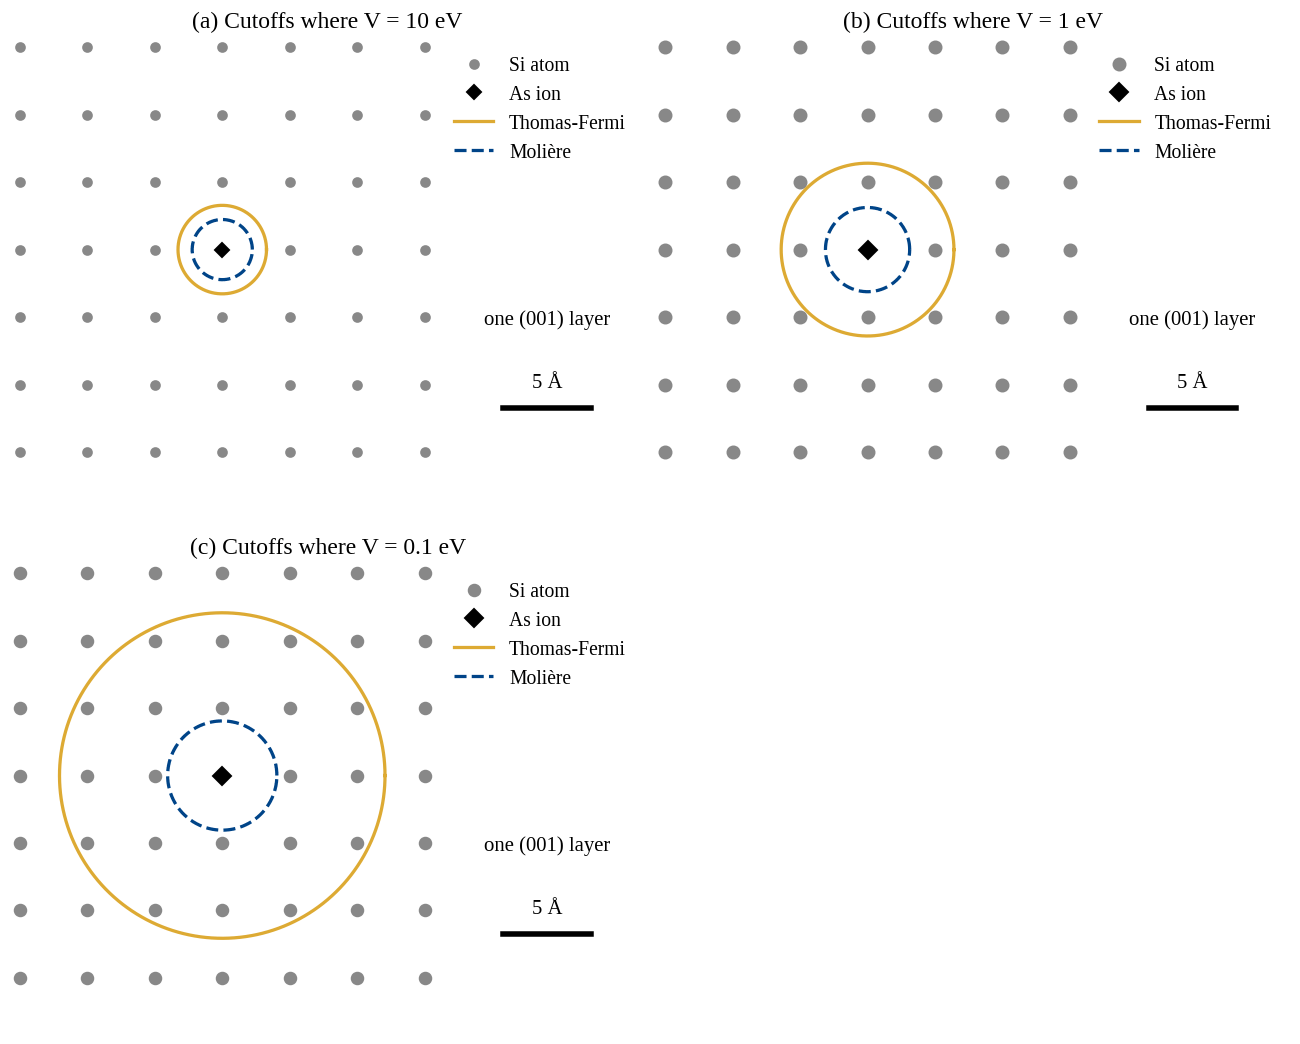

The authors conclude from this figure that a simulation of arsenic implantation into silicon must include every atom inside the yellow circle of panel (c). This does not follow.

Panel (a) defines the cutoff: the distance at which a model As–Si repulsion has fallen to a tolerated value, here 10 eV. With arsenic placed on a lattice site, neither circle reaches a silicon atom in the layer drawn.

Panel (b) adds the price of a tolerance ten times stricter. The dashed Molière circle widens by about 0.7 Å and still encloses no silicon in this layer, while the Thomas-Fermi circle takes in the layer's four closest atoms, 3.84 Å away. The crystal's nearest neighbours, at 2.35 Å, lie in adjacent layers.

Panel (c) tightens the tolerance tenfold again and shows the rule behind each growth. The dashed radius gains nearly the same length as before, as exponential screening implies. The yellow radius is instead multiplied by about 1.9, close to its previous factor, as expected for a decay near a power law. Counting the silicon atoms now inside each circle shows what this means within one layer. In three dimensions, each such step multiplies the enclosed volume, and roughly the number of atoms to examine, by $1.9^3\approx7$.

The figure therefore supports a statement about cost: it depends on how the chosen function decays. Whether the extra atoms really repel the arsenic is a separate question, and both circles come from model functions. At 2 Å, inside the yellow circle of (a), both functions are repulsive, yet a density-functional calculation (PBE) for the free neutral pair gives an attraction of about 3 eV. The smaller dashed cutoff is thus not validated either.

I ask for two additions:

1. An As–Si interaction calculated or measured for separations from about 1 Å outward, with the effect of the surrounding crystal assessed.
2. Implantation runs using that interaction, with the cutoff enlarged until the depth distribution of the arsenic stops changing.

The second would give the cutoff that the authors now read from the yellow circle.